Dear Marta,

The coherency strain of a composition wave lowers the spinodal temperature of an alloy, and the fall goes as the square of the misfit. A misfit taken from atomic volumes must therefore be converted before it enters the formula. I show this on a model of Fe--Cr, first with a calculation that goes wrong, then with its repair.

\subsection*{The model}

Let $c$ be the atomic fraction of Cr, $c_0$ its average and $\delta=c-c_0$ the local deviation. The alloy is a body-centred cubic solid solution whose lattice runs through without dislocations. Its elastic response is linear, isotropic and independent of composition and temperature. When a uniform piece is free of stress, its cube edge is $a(c)$ and its volume per atom is $v=a^3/2$.

For the free energy per volume without strain I take a regular solution,
\begin{equation}
f=N_v\left\{\omega c(1-c)+kT\left[c\ln c+(1-c)\ln(1-c)\right]\right\},
\label{reg}
\end{equation}
where $N_v$ is the number of lattice sites per volume, $\omega$ an interaction energy per site and $k$ the Boltzmann constant. Two derivatives with respect to $c$ give
\begin{equation}
f''=N_v\left[-2\omega+\frac{kT}{c(1-c)}\right].
\label{curv}
\end{equation}
The chemical spinodal is the line $f''=0$, so that
\begin{equation}
T_s=\frac{2\omega c(1-c)}{k}.
\label{chem}
\end{equation}
It peaks at $c=1/2$ with the value $\omega/(2k)$. I assume a peak of 900 K, which fixes $\omega$. An assumed cube edge of 0.29 nm, with two atoms per cube, gives $N_v=$ 82.0 nm$^{-3}$.

The misfit enters through the atomic volume. I assume
\begin{equation}
\theta=\frac{d\ln v}{dc}=0.018,
\label{theta}
\end{equation}
the relative change of volume per unit change of Cr fraction, and treat it as constant.

For the stiffness I give the model alloy the constants of iron at 300 K, as compiled by Sha (2006): $C_{11}=232.2$ GPa, $C_{12}=135.6$ GPa and $C_{44}=117$ GPa. The Voigt average turns them into an isotropic bulk modulus $K$ and shear modulus $G$,
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\label{voigt}
\end{equation}
These are 168 GPa and 89.5 GPa. Young's modulus $E$ and Poisson's ratio $\nu$ follow from
\begin{equation}
E=\frac{3KG}{K+G/3},\qquad \nu=\frac{K-2G/3}{2(K+G/3)},
\label{young}
\end{equation}
and the combination needed below is
\begin{equation}
Y=\frac{E}{1-\nu}=\frac{6KG}{K+4G/3}.
\label{Y}
\end{equation}
Here $\nu=$ 0.274 and $Y=$ 314 GPa.

\subsection*{A wrong attempt}

The calculation in this section is wrong, and so is its result. I mark its quantities with the subscript $w$.

Let the composition vary along $x$. The layers normal to $x$ are joined to one another, so each keeps the in-plane spacing of the average lattice. A layer whose composition deviates by $\delta$ would like to differ in size by the misfit times $\delta$. Elastic strain has to cancel this difference in the plane. The misfit is the relative change of size with composition, and equation (\ref{theta}) supplies it, so the in-plane elastic strain is
\begin{equation}
e_w=-\theta\,\delta .
\label{wrongstrain}
\end{equation}

Along $x$ the layer relaxes until the normal stress vanishes. An isotropic layer under equal strains $e_w$ in two directions, with no stress in the third, carries the in-plane stress $Ye_w$ in both. Half of stress times strain, summed over the two directions, is the stored energy per volume,
\begin{equation}
w_w=Y\theta^2\delta^2 .
\label{wrongenergy}
\end{equation}
Its second derivative with respect to composition is $2\theta^2Y$. Adding this to $f''$ moves the stability limit to $f''+2\theta^2Y=0$. With equation (\ref{curv}) the spinodal temperature falls by
\begin{equation}
\Delta T_w=\frac{2\theta^2Y\,c(1-c)}{N_vk}.
\label{wrongfall}
\end{equation}
At $c=1/2$ this gives a fall of 44.9 K, and the peak of the coherent spinodal would lie at 855 K.

\subsection*{The symptom}

Compare the wave with a solid in which no atom plane is allowed to move. Every region is then held at the volume of the average lattice, in all three directions. A region of composition $c_0+\delta$ has its volume changed elastically by the relative amount $-\theta\delta$, without shear. By the definition of the bulk modulus it stores
\begin{equation}
w_{\mathrm{cl}}=\frac{1}{2}K\theta^2\delta^2 .
\label{clamp}
\end{equation}
The volume misfit belongs in this expression, because the bulk modulus multiplies the square of a volume strain.

The clamped arrangement is one of the displacement fields open to the wave, namely zero displacement. Mechanical equilibrium picks the field of least energy. The energy of the relaxed wave therefore cannot exceed $w_{\mathrm{cl}}$.

Equation (\ref{wrongenergy}) breaks this bound. The ratio of the two energies is
\begin{equation}
\frac{w_w}{w_{\mathrm{cl}}}=\frac{2Y}{K}=3.74.
\label{ratio}
\end{equation}
The attempt says that a solid free to relax stores more energy than the same solid held rigid. In temperature, the clamped energy would lower the peak of the spinodal by 12.0 K. This is a ceiling for the fall caused by a relaxed wave in this model, and the attempt lies above it.

The alarm depends on the moduli. With equation (\ref{Y}), the condition $2Y>K$ becomes $K/8<4G/3$, which the moduli used here satisfy. For a solid with $K/8\ge 4G/3$ the same slip would pass this check, so passing it does not prove that the misfit was converted.

\subsection*{The faulty line}

The fault is equation (\ref{wrongstrain}). Its left side is the strain of a length in the plane of the layer; its right side is the strain of a volume. From $v=a^3/2$,
\begin{equation}
\theta=\frac{d\ln v}{dc}=3\,\frac{d\ln a}{dc}=3\eta,\qquad \eta=\frac{d\ln a}{dc}.
\label{convert}
\end{equation}
The linear misfit $\eta$ is thus 0.006, one third of the number that was inserted. The in-plane elastic strain should read $-\eta\delta$.

The steps after that line are sound, but they were stated rather than derived. I therefore go through the elastic part again from the displacement, which also shows where the volume misfit does appear.

\subsection*{The mended derivation}

Let the wave be
\begin{equation}
\delta(x)=A\cos\beta x ,
\label{wave}
\end{equation}
with small amplitude $A$ and wave number $\beta$. Measure displacements from the average lattice. Since the composition depends on $x$ alone, so does the displacement caused by it. A transverse displacement would add shear strain and hence positive shear energy, while the misfit, being equal in all directions, exerts no shear that could repay it. The displacement therefore points along $x$. Write $g=du_x/dx$ for its gradient.

The elastic strain is the total strain less the stress-free strain $\eta\delta$:
\begin{equation}
e_{xx}=g-\eta\delta,\qquad e_{yy}=e_{zz}=-\eta\delta .
\label{strains}
\end{equation}
With the Lam\'e constants $\lambda=K-2G/3$ and $\mu=G$, the energy per volume is
\begin{equation}
w(g)=\frac{\lambda}{2}(g-3\eta\delta)^2+\mu\left[(g-\eta\delta)^2+2\eta^2\delta^2\right].
\label{energy}
\end{equation}
The first bracket holds the volume strain, and here $3\eta=\theta$ appears in its proper place. Setting $g=0$ returns the clamped energy of equation (\ref{clamp}).

Now minimise with respect to $g$ at each $x$. The derivative is $\lambda(g-3\eta\delta)+2\mu(g-\eta\delta)$, which is the stress $\sigma_{xx}$. It vanishes for
\begin{equation}
g=\frac{3\lambda+2\mu}{\lambda+2\mu}\,\eta\delta=\frac{1+\nu}{1-\nu}\,\eta\delta .
\label{gmin}
\end{equation}
This gradient is proportional to $\delta$, so its average over a period is zero and it fits the average lattice. A uniform strain of the whole solid brings no gain either. Its cross term with the wave contains the averages of $g$ and $\delta$, both zero, and its own energy is positive.

Inserting equation (\ref{gmin}) into equation (\ref{energy}) gives
\begin{equation}
w=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}\,\eta^2\delta^2=\eta^2Y\delta^2 .
\label{right}
\end{equation}
The wave number has dropped out: within continuum elasticity a long wave and a short wave of equal amplitude store the same energy per volume. The energy gained by relaxing from the clamped state is
\begin{equation}
w_{\mathrm{cl}}-w=\frac{K^2}{2(K+4G/3)}\,\theta^2\delta^2 ,
\label{gain}
\end{equation}
which is positive for positive moduli. The mended energy respects the bound that exposed the slip.

For the stability limit I add a gradient energy $\kappa(dc/dx)^2$ per volume with $\kappa>0$. The term of $f$ linear in $\delta$ averages to zero because the amount of Cr is conserved. To second order in the amplitude, the free energy per volume then changes by
\begin{equation}
\Delta F=\frac{A^2}{4}\left[f''(c_0)+2\eta^2Y+2\kappa\beta^2\right].
\label{wavechange}
\end{equation}
The gradient term can be made as small as one likes by taking a long wave. Some wave can therefore grow if $f''+2\eta^2Y<0$, and the coherent spinodal is
\begin{equation}
f''+2\eta^2Y=0 .
\label{limit}
\end{equation}

A general small fluctuation is a sum of plane waves. Its energy is quadratic and the solid is uniform on average, so the energies of waves with different wave vectors add without cross terms. Isotropy gives each direction the same $Y$. Equation (\ref{limit}) thus holds for small fluctuations of any shape.

With the regular solution, equations (\ref{curv}) and (\ref{limit}) give
\begin{equation}
T_{\mathrm{coh}}=\frac{2c(1-c)}{k}\left(\omega-\frac{\eta^2Y}{N_v}\right),
\label{tcoh}
\end{equation}
provided the bracket is positive. The fall below the chemical spinodal is
\begin{equation}
\Delta T=\frac{2\eta^2Y\,c(1-c)}{N_vk}=\frac{2\theta^2Y\,c(1-c)}{9N_vk}.
\label{fall}
\end{equation}
The second form is the one to use if you wish to keep the volume misfit. At $c=1/2$ the fall is 4.99 K, below the ceiling of 12.0 K, and the peak of the coherent spinodal lies at 895 K.

A wave of finite amplitude confirms the sign. Take $c_0=1/2$, an amplitude of 0.02 and a temperature halfway between the peaks of the chemical and the coherent spinodal. Let the wave be so long that the gradient term can be dropped. Averaging the full logarithmic free energy over a period, I find a chemical change of −1.03 millionths of $kT$ per site. The strain adds 2.22 millionths, and the sum is positive. At this halfway temperature the wave would lower the free energy if there were no misfit, and coherency strain holds it back.

\subsection*{The size of the error}

The misfit enters squared, so the slip multiplies the fall by $3^2=9$. The coherent spinodal is placed too low by
\begin{equation}
\Delta T_w-\Delta T=8\,\Delta T ,
\label{error}
\end{equation}
which is 39.9 K at $c=1/2$. The table gives the temperatures of the model in kelvin at three compositions.

\begin{center}
\begin{tabular}{ccccc}
$c$ & chemical & coherent & wrong & error\\
\hline
0.2 & 576 & 573 & 547 & 25.5\\
0.3 & 756 & 752 & 718 & 33.5\\
0.5 & 900 & 895 & 855 & 39.9
\end{tabular}
\end{center}

The relative fall is the same at every composition, since equations (\ref{chem}) and (\ref{fall}) share the factor $c(1-c)$:
\begin{equation}
\frac{\Delta T}{T_s}=\frac{\eta^2Y}{N_v\omega}.
\label{relative}
\end{equation}
Its value is 0.00554, whereas the attempt gives 0.0499.

The error can change the verdict on an alloy. Suppose you anneal at 750 K. Write $T_m$ for the peak of the coherent spinodal. Solving equation (\ref{tcoh}) for the composition on the Fe-rich side gives
\begin{equation}
c_{\mathrm{coh}}=\frac{1}{2}\left(1-\sqrt{1-\frac{T}{T_m}}\right).
\label{boundary}
\end{equation}
The mended peak puts the boundary at $c=$ 0.299, the wrong one at $c=$ 0.325. An alloy with $c=$ 0.31 lies between them. In the model it is unstable against long coherent waves, while the attempt calls it stable.

The mended coherent spinodal is set against the wrong one and the chemical one in the plot, with $\theta=$ 0.018, $Y=$ 314 GPa, $N_v=$ 82.0 nm$^{-3}$ and a chemical peak of 900 K held fixed. The lines for the alloy and the anneal cross below the mended curve but above the wrong one. The mended curve runs close beneath the chemical spinodal, while the wrong one lies well below both.

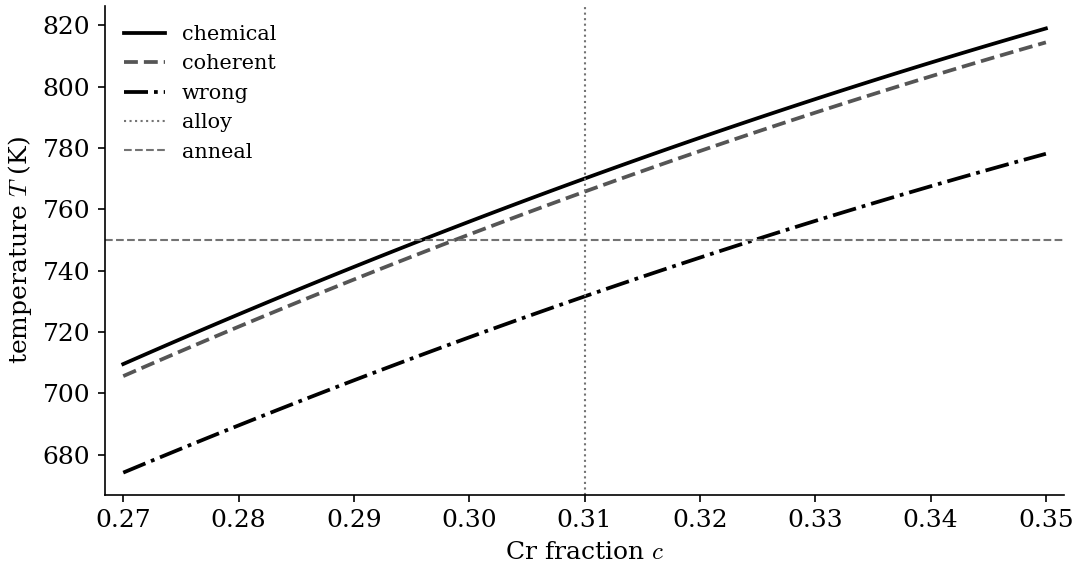

\subsection*{If you read the misfit from the wave itself}

Equation (\ref{gmin}) contains a second trap. The spacing of the planes normal to $x$ follows $g$, so a modulated crystal shows along its wave an apparent misfit
\begin{equation}
\eta_x=\frac{g}{\delta}=\frac{1+\nu}{1-\nu}\,\eta .
\label{apparent}
\end{equation}
In the model the factor is 1.75 and $\eta_x$ is 0.0105. For $0<\nu<1/2$ the factor lies between 1 and 3, so $\eta_x$ is neither the linear misfit nor the volume misfit. Put into equation (\ref{fall}) in place of $\eta$, it would enlarge the fall by a factor of 3.07.

As $\nu$ tends to $1/2$, the factor tends to 3. The solid then keeps its stress-free volume, and with its area pinned in the plane it takes up the whole volume misfit along $x$. The energy still contains $\eta$, because the in-plane lengths are what the neighbouring layers hold fixed. To use such a spacing, divide it by $(1+\nu)/(1-\nu)$ first; to use an atomic volume, divide its misfit by 3.

Yours,

Jonas